\section{Entrance length from merging boundary layers: a wrong attempt and its repair}

Gas that enters a horizontal reactor with a flat velocity profile is slowed at the floor and at the ceiling. A boundary layer grows from each wall, and the distance $x_m$ from the inlet at which the two layers meet is an estimate of the velocity entrance length. The first calculation of $x_m$ given below is wrong: it mixes two Reynolds numbers and returns twice the correct value.

\subsection{Channel, gas and premises}

The reactor is a plane channel with walls at $y=0$ and $y=H$. Its width $W$ is taken in the limit $W/H\to\infty$, so that the flow is two-dimensional. The coordinate $x$ runs downstream from the inlet, and $u$ and $v$ are the velocity components along $x$ and $y$. The premises are these.
\begin{enumerate}
\item The flow is steady, laminar and isothermal. The gas is Newtonian, with constant density $\rho$, viscosity $\mu$ and kinematic viscosity $\nu=\mu/\rho$.
\item The gas enters with the uniform speed $U$, which is therefore the mean speed at every cross-section. Both velocity components vanish at the walls.
\item Prandtl's boundary-layer equations hold: the pressure is uniform across the channel and viscous diffusion along $x$ is dropped. These are the equations of leading order for $Ux/\nu\gg1$.
\item Each layer grows as it would on an isolated flat plate in a stream of constant speed $U$.
\end{enumerate}
The layers are then Blasius layers, and their thickness is defined as
\begin{equation}
\delta(x)=5\sqrt{\frac{\nu x}{U}} .
\label{eq:delta}
\end{equation}

The numerical example is the unheated inlet section of an oxide deposition reactor of height $H=2$~cm. Nitrogen flows through it at $U=0.2$~m/s, at the pressure $p_0=1$~atm and the temperature $T=300$~K. The gas is modelled as ideal, with molecular mass $m=28$~amu and an assumed viscosity $\mu=2 \times 10^{-5}$~Pa\,s, so the lengths computed below belong to this model gas. With $k_B$ the Boltzmann constant,
\begin{equation}
\rho=\frac{p_0m}{k_BT}=1.14~\mathrm{kg/m^3},
\qquad
\nu=\frac{\mu}{\rho}=0.176~\mathrm{cm^2/s}.
\label{eq:gas}
\end{equation}

\subsection{The wrong attempt}

\textbf{The argument of this subsection contains an error, and its result is wrong.}

Divide Eq.~\eqref{eq:delta} by the channel height and collect the speed, the viscosity and one length into a Reynolds number:
\begin{equation}
\frac{\delta}{H}=5\sqrt{\frac{x}{H\,\mathrm{Re}}} .
\tag{W1}\label{eq:w1}
\end{equation}
The layers meet on the midplane, where $\delta/H=1/2$. Squaring and solving for $x$ gives
\begin{equation}
x=\frac{1}{100}\,H\,\mathrm{Re}.
\tag{W2}\label{eq:w2}
\end{equation}
The reactor is a duct, so form its Reynolds number with the hydraulic diameter, four times the cross-sectional area divided by the wetted perimeter:
\begin{equation}
D_h=\frac{4HW}{2(H+W)}\;\longrightarrow\;2H=4.0~\mathrm{cm},
\qquad
\mathrm{Re}=\frac{UD_h}{\nu}=455.
\tag{W3}\label{eq:w3}
\end{equation}
Insert this Reynolds number in Eq.~\eqref{eq:w2}. The layers then appear to meet at
\begin{equation}
x_w=\frac{1}{100}\,H\,\frac{UD_h}{\nu}=\frac{UH^2}{50\,\nu}=9.10~\mathrm{cm}
\qquad\text{(wrong)}.
\tag{W4}\label{eq:w4}
\end{equation}

\subsection{The symptom}

The result \eqref{eq:w4} has the dimension of a length and is proportional to $UH^2/\nu$. A wrong numerical factor changes neither property, so neither can expose it. The test that does expose it is to return to the condition that defines the answer: at the meeting point each layer has to fill half the channel. Substituting $x_w$ in the dimensional law \eqref{eq:delta} gives
\begin{equation}
\delta(x_w)=5\sqrt{\frac{\nu}{U}\,\frac{UH^2}{50\,\nu}}=\frac{H}{\sqrt2}=1.41~\mathrm{cm}.
\label{eq:symptom}
\end{equation}
Two such layers have a combined thickness of $2.83$~cm in a channel $2$~cm high. They overlap by $(\sqrt2-1)H=0.828$~cm at the place where they were supposed to touch for the first time. Since $\delta$ increases monotonically with $x$, they must have met upstream of $x_w$.

The form of the mismatch locates its source. The ratio $2\delta(x_w)/H=\sqrt2$ contains none of $U$, $\nu$ and $H$, so no other choice of speed, gas or height removes it, and the assumed viscosity is not the cause. The fault is a pure number in the algebra. Because $\delta\propto\sqrt{x}$, an excess of $\sqrt2$ in the thickness corresponds to a factor of 2 in the distance, and 2 is the ratio $D_h/H$.

The test has to be made with Eq.~\eqref{eq:delta}, which contains no Reynolds number. Substituting $x_w$ in Eq.~\eqref{eq:w1}, with $\mathrm{Re}$ taken from Eq.~\eqref{eq:w3}, returns $\delta/H=1/2$ and seems to confirm the answer. That check commits the same error a second time, and the two errors cancel.

\subsection{The faulty line}

The faulty line is Eq.~\eqref{eq:w4}, in which the Reynolds number of Eq.~\eqref{eq:w3} is inserted in Eq.~\eqref{eq:w2}. The symbol $\mathrm{Re}$ stands for different quantities in these two equations. Give each its own name:
\begin{equation}
\mathrm{Re}_H=\frac{UH}{\nu},
\qquad
\mathrm{Re}_D=\frac{UD_h}{\nu}=2\,\mathrm{Re}_H .
\label{eq:reynolds}
\end{equation}
Written out, the step from Eq.~\eqref{eq:delta} to Eq.~\eqref{eq:w1} is
\begin{equation}
\frac{\delta}{H}=5\sqrt{\frac{\nu x}{UH^2}}
=5\sqrt{\frac{x}{H}\,\frac{\nu}{UH}}
=5\sqrt{\frac{x}{H\,\mathrm{Re}_H}} .
\label{eq:scaled}
\end{equation}
The length inside the Reynolds number was fixed at this step, and it is $H$. Equations~\eqref{eq:w1} and \eqref{eq:w2} are true with $\mathrm{Re}=\mathrm{Re}_H$. Equation~\eqref{eq:w3} is a legitimate definition of $\mathrm{Re}_D$ and gives its value correctly. Joining them asserts that $\mathrm{Re}_H=\mathrm{Re}_D$, which contradicts Eq.~\eqref{eq:reynolds}.

Since $\mathrm{Re}_D=UH/(\nu/2)$, the attempt has in effect solved the problem for a gas of half the kinematic viscosity. Its layers are too thin by the factor $1/\sqrt2$ at every $x$, and they need twice the distance to reach the midplane.

The layer thickness $\delta$ is plotted against $x$ for $H=2$~cm, $U=0.2$~m/s and $\nu=0.176$~cm$^2$/s, from Eq.~\eqref{eq:w1} with $\mathrm{Re}_H$ and, wrongly, with $\mathrm{Re}_D$; above the midplane both curves are only formal continuations. The correct curve reaches the midplane at $x_m=4.55$~cm. The wrong one reaches it at $x_w=9.10$~cm, where the Blasius thickness is already $H/\sqrt2=1.41$~cm.

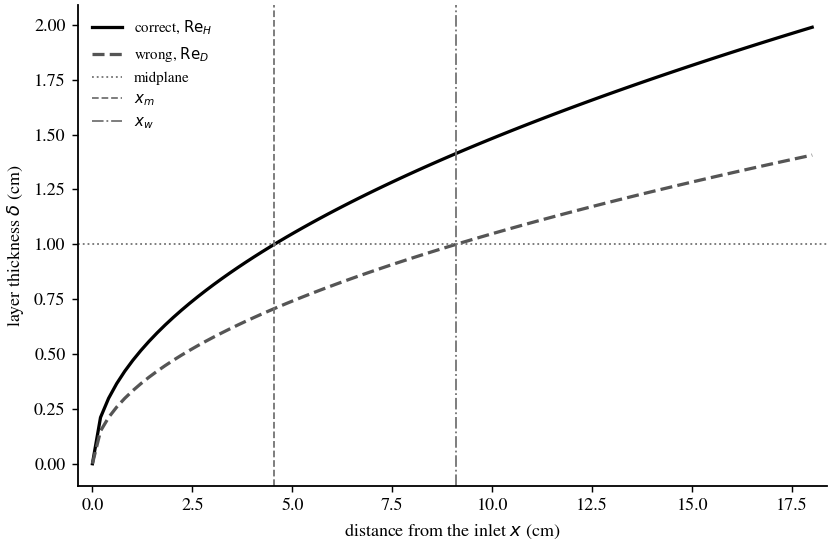

\subsection{The mended derivation}

The repair is to work with dimensional quantities until the meeting point has been found, and to introduce a Reynolds number afterwards. By premise 4 the outer stream has constant speed, so Bernoulli's equation gives no pressure gradient. The boundary-layer equations at the lower wall are
\begin{equation}
u\frac{\partial u}{\partial x}+v\frac{\partial u}{\partial y}=\nu\frac{\partial^2u}{\partial y^2},
\qquad
\frac{\partial u}{\partial x}+\frac{\partial v}{\partial y}=0 .
\label{eq:prandtl}
\end{equation}
Introduce the stream function $\psi=\sqrt{\nu Ux}\,f(\eta)$ with $\eta=y\sqrt{U/(\nu x)}$. The velocities
\begin{equation}
u=\frac{\partial\psi}{\partial y}=Uf',
\qquad
v=-\frac{\partial\psi}{\partial x}=\frac12\sqrt{\frac{\nu U}{x}}\,(\eta f'-f)
\label{eq:velocities}
\end{equation}
satisfy continuity identically. The two inertial terms add up to $-U^2ff''/(2x)$ and the viscous term is $U^2f'''/x$, so the momentum equation becomes the Blasius equation,
\begin{equation}
2f'''+ff''=0,
\qquad f(0)=f'(0)=0,\quad f'(\infty)=1 .
\label{eq:blasius}
\end{equation}
The ratio $u/U$ thus depends on position through $\eta$ alone. The convention that the edge of the layer lies at $\eta=5$ gives Eq.~\eqref{eq:delta}. Neither $H$ nor $D_h$ has appeared so far.

The height enters through the geometry. The upper layer is the mirror image of the lower one, so they meet when each has the thickness $H/2$:
\begin{equation}
5\sqrt{\frac{\nu x_m}{U}}=\frac H2
\quad\Longrightarrow\quad
\frac{25\,\nu x_m}{U}=\frac{H^2}{4}.
\label{eq:meet}
\end{equation}
The merging length is therefore
\begin{equation}
x_m=\frac{UH^2}{100\,\nu}=\frac{1}{100}\,H\,\mathrm{Re}_H .
\label{eq:xm}
\end{equation}
Substitution in Eq.~\eqref{eq:delta} returns $\delta(x_m)=H/2$, as required. The result holds under premises 1 to 4. At the meeting point $Ux_m/\nu=\mathrm{Re}_H^2/100$, so the condition in premise 3 reads $\mathrm{Re}_H^2\gg100$.

The hydraulic diameter can be used, provided that the coefficient is converted along with it. Let the distance be measured in units of a length $\ell_1$ and the Reynolds number be formed with a length $\ell_2$. Equation~\eqref{eq:xm} becomes
\begin{equation}
x_m=C\,\ell_1\,\frac{U\ell_2}{\nu},
\qquad
C=\frac{H^2}{100\,\ell_1\ell_2}.
\label{eq:convert}
\end{equation}
Each replacement of $H$ by $D_h=2H$ halves the coefficient:
\begin{equation}
x_m=\frac{1}{100}\,H\,\mathrm{Re}_H
=\frac{1}{200}\,H\,\mathrm{Re}_D
=\frac{1}{400}\,D_h\,\mathrm{Re}_D .
\label{eq:forms}
\end{equation}
The wrong attempt combined the coefficient of the first form with the Reynolds number of the second.

\subsection{Why the merging length is a lower estimate}

Equation~\eqref{eq:xm} leaves out the acceleration of the core and the final relaxation of the profile to a parabola. Two models show the direction in which these act. Both keep premises 1 and 2 and the thin-layer approximation, both drop premise 4, and both use the half-height $a=H/2$.

\paragraph{Core acceleration.}
The gas in the layers moves more slowly than the core. To carry the fixed flow rate $UH$ per unit width, the core speed $U_c(x)$ must therefore rise above $U$. Take the core to be inviscid, and assume within each layer the profile $u=U_c(2\zeta-\zeta^2)$, with $\zeta=y/\delta$. Here $\delta$ is the distance at which this profile joins the core. The displacement thickness, momentum thickness and wall stress are
\begin{equation}
\begin{gathered}
\delta^*=\int_0^\delta\Bigl(1-\frac{u}{U_c}\Bigr)dy=\frac{\delta}{3},
\qquad
\theta=\int_0^\delta\frac{u}{U_c}\Bigl(1-\frac{u}{U_c}\Bigr)dy=\frac{2\delta}{15},\\
\tau_w=\mu\left.\frac{\partial u}{\partial y}\right|_{y=0}=\frac{2\mu U_c}{\delta}.
\end{gathered}
\label{eq:thicknesses}
\end{equation}
They are linked by von K\'arm\'an's momentum integral of the boundary-layer equations,
\begin{equation}
\frac{d}{dx}\bigl(U_c^2\theta\bigr)+U_c\,\delta^*\frac{dU_c}{dx}=\frac{\tau_w}{\rho}.
\label{eq:karman}
\end{equation}
If $U_c$ is held at $U$, this gives $dx/d\delta=U\delta/(15\nu)$, or $\delta^2=30\nu x/U$. The layers then meet at $x_0=H\,\mathrm{Re}_H/120$, which is the counterpart of $x_m$ for the assumed profile.

Now let the core accelerate, and write $w=U_c/U$. Conservation of mass requires $U_c(a-\delta^*)=Ua$, so that
\begin{equation}
\delta=3a\Bigl(1-\frac1w\Bigr).
\label{eq:mass}
\end{equation}
The left side of Eq.~\eqref{eq:karman} becomes $\tfrac15U^2a(9w-7)\,dw/dx$ and the right side becomes $2\nu Uw^2/[3a(w-1)]$. Hence
\begin{equation}
\frac{dx}{dw}=\frac{3Ua^2}{10\,\nu}\,\frac{(9w-7)(w-1)}{w^2},
\qquad
\frac{dx}{d\delta}=\frac{U\delta}{15\,\nu}\,\frac{w(9w-7)}{2}.
\label{eq:growth}
\end{equation}
The factor $w(9w-7)/2$ equals 1 at the inlet and increases with $w$. Every increment of thickness thus takes a longer distance than it does with a core of constant speed. The layers meet when $\delta=a$, that is, at $w=3/2$. Integrating the first of Eqs.~\eqref{eq:growth} from $w=1$ to $w=3/2$ gives the merging length with acceleration,
\begin{equation}
x_a=\Bigl(\frac{41}{80}-\frac65\ln\frac32\Bigr)H\,\mathrm{Re}_H=0.0259\,H\,\mathrm{Re}_H .
\label{eq:xa}
\end{equation}
This is $3.11$ times $x_0$ and $2.59$ times $x_m$.

\paragraph{Relaxation to the parabola.}
In the first model the profile is a parabola by construction as soon as the layers meet. To leave the shape free, define a second model by replacing the inertial terms with $U\,\partial u/\partial x$:
\begin{equation}
U\frac{\partial u}{\partial x}=-\frac1\rho\frac{dp}{dx}+\nu\frac{\partial^2u}{\partial y^2}.
\label{eq:linear}
\end{equation}
The pressure $p(x)$ is fixed by the requirement that the mean speed remain $U$. Put $Y=y/a-1$ and $\xi=\nu x/(Ua^2)=4x/(H\,\mathrm{Re}_H)$. The solution independent of $\xi$ is the Poiseuille parabola $u/U=\tfrac32(1-Y^2)$.

A symmetric departure from it of the form $\phi(Y)\,e^{-k^2\xi}$ obeys $\phi''+k^2\phi=\text{const}$, where the constant comes from the pressure gradient. It has to vanish at $Y=\pm1$ and carry no net flow. These conditions give
\begin{equation}
\phi_n(Y)=\frac{\cos k_nY}{\cos k_n}-1,
\qquad
\tan k_n=k_n ,
\label{eq:modes}
\end{equation}
with the positive roots $k_1=4.49$, $k_2=7.73$, and so on. The $\phi_n$ are the eigenfunctions of a self-adjoint problem on the even functions of zero mean and form an orthogonal basis for them. At the inlet the departure from the parabola is $(3Y^2-1)/2$. With $\tan k_n=k_n$, the integrals needed to expand it are
\begin{equation}
\int_0^1\phi_n^2\,dY=\frac{k_n^2}{2},
\qquad
\int_0^1\frac{3Y^2-1}{2}\,\phi_n\,dY=1 ,
\label{eq:projection}
\end{equation}
so the expansion coefficients are $2/k_n^2$. The fraction by which the midplane speed falls short of its final value $3U/2$ is then
\begin{equation}
\Delta(\xi)=1-\frac{u|_{Y=0}}{3U/2}
=\frac43\sum_{n=1}^{\infty}\frac{1}{k_n^2}\Bigl(1-\frac{1}{\cos k_n}\Bigr)e^{-k_n^2\xi}.
\label{eq:deficit}
\end{equation}
The sum is evaluated here with five terms; four give the same figures. The Blasius merging length corresponds to $\xi=1/25$, where the shortfall is still $15.2$\,\%. Define the development length $x_d$ as the distance at which it has fallen to $1$\,\%. This occurs at $\xi=0.179$, so that
\begin{equation}
x_d=0.0447\,H\,\mathrm{Re}_H .
\label{eq:xd}
\end{equation}
The three lengths are ordered as $x_m<x_a<x_d$. Relative to both models, Eq.~\eqref{eq:xm} is a lower estimate of the entrance length.

\subsection{The size of the error}

For the model nitrogen flow, $\mathrm{Re}_H=227$ and $\mathrm{Re}_D=455$. The mended result is
\begin{equation}
x_m=\frac{1}{100}\,H\,\mathrm{Re}_H=4.55~\mathrm{cm},
\label{eq:value}
\end{equation}
and the local Reynolds number of premise 3 has there the value $Ux_m/\nu=517$. The wrong attempt gave $9.10$~cm. It places the meeting point $4.55$~cm, or $2.27$ channel heights, too far downstream:
\begin{equation}
\frac{x_w}{x_m}=\frac{D_h}{H}=2,
\qquad
x_w-x_m=\frac{\rho UH^2}{100\,\mu}.
\label{eq:error}
\end{equation}
The error is as large as the quantity sought. Its value in centimetres varies inversely with the assumed viscosity, whereas the factor of 2 is independent of the gas, the speed and the height.

The table compares two consistent formulas with three inconsistent ones for the same flow. Its last column is the test of Eq.~\eqref{eq:symptom}. Since $(2\delta/H)^2=x/x_m$, the square of that entry is the factor by which the length is off.

\begin{center}
\begin{tabular}{llccc}
\hline
Formula & Status & $x$ (cm) & $x/x_m$ & $2\delta(x)/H$\\
\hline
$H\,\mathrm{Re}_H/100$ & correct & $4.55$ & $1$ & $1$\\
$D_h\,\mathrm{Re}_D/400$ & correct & $4.55$ & $1$ & $1$\\
$H\,\mathrm{Re}_D/100$ & wrong, Eq.~\eqref{eq:w4} & $9.10$ & $2$ & $\sqrt2$\\
$D_h\,\mathrm{Re}_D/100$ & wrong, both lengths replaced & $18.2$ & $4$ & $2$\\
$D_h\,\mathrm{Re}_H/400$ & wrong, the reverse mixture & $2.27$ & $1/2$ & $1/\sqrt2$\\
\hline
\end{tabular}
\end{center}

For the same flow the two models with an accelerating core give $x_a=11.8$~cm and $x_d=20.3$~cm. The wrong value $x_w$ lies closer to both than $x_m$ does. This does not support Eq.~\eqref{eq:w4}, which rests on premise 4, contains neither acceleration nor relaxation, and violates its own meeting condition. The coefficients in Eqs.~\eqref{eq:xa} and \eqref{eq:xd} also belong to the product $H\,\mathrm{Re}_H$. Inserting $\mathrm{Re}_D$ in them would double these lengths as well, to the wrong values $23.6$~cm and $40.7$~cm.